# Tail estimate of the spillage

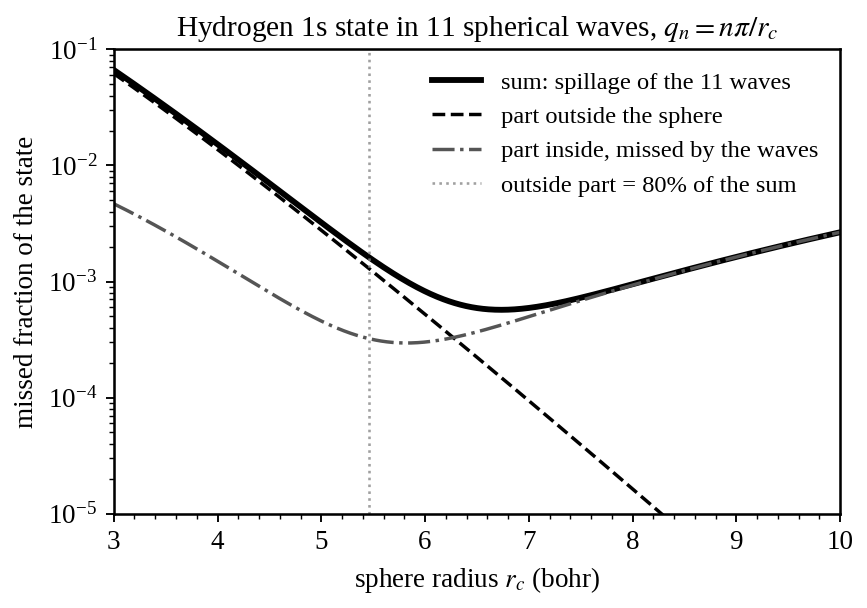

The **spillage** of a basis is the fraction of a known state that the basis cannot represent. If all basis functions vanish beyond a radius $r_c$, the part of the state outside that sphere is always lost. For the exact hydrogen 1s state, with $r_c$ in bohr, this part is

$$w_{\rm out}=e^{-2r_c}\,(1+2r_c+2r_c^2).$$

The formula needs no knowledge of the basis inside the sphere and is a strict lower bound to the spillage. The figure tests it as an estimate for a basis of 11 spherical waves $\sin(q_nr)/r$, with $q_n=n\pi/r_c$ and $n=1,\dots,11$.

## Range of validity

Between $r_c=3$ bohr and the dotted line, near 5.5 bohr, the formula (dashed) gives at least 80% of the full spillage (solid). At $r_c=4$ bohr, for example,

$$w_{\rm out}=41\,e^{-8}=0.0138.$$

The dash-dotted curve shows what must be added there: about 0.0015, so the formula supplies roughly nine tenths of the sum.

The inside part is small in this range, but it too comes mainly from the tail. Every wave is zero at $r_c$, whereas the state is not, and a finite number of waves reproduces the state poorly just inside the surface. As $r_c$ grows, the state is smaller at the surface, and both parts fall together.

## Breakdown at large radius

Where the dashed and dash-dotted curves cross, the formula accounts for exactly half of the spillage. Further right it loses its value as an estimate, because the inside part has begun to rise. With the number of waves fixed, the largest wave number is $11\pi/r_c$, which drops from 11.5 bohr$^{-1}$ at $r_c=3$ bohr to 3.5 bohr$^{-1}$ at 10 bohr. The sharp cusp of the 1s state at the nucleus needs large wave numbers, so a wider sphere now describes the centre less well.

This matters when a radius is chosen from a target. For a missed fraction of $10^{-4}$, the dashed curve suggests a sphere of about 7 bohr. Follow the $10^{-4}$ level across the figure: the solid curve never comes down to it, and its lowest point shows the best that 11 waves can do at any radius drawn. A smaller spillage requires more waves as well as a suitable radius.

The limit of 5.5 bohr therefore belongs to this state and this number of waves. Adding waves at fixed $r_c$ lowers only the inside part, which brings the spillage closer to $w_{\rm out}$ and extends the useful range to larger spheres.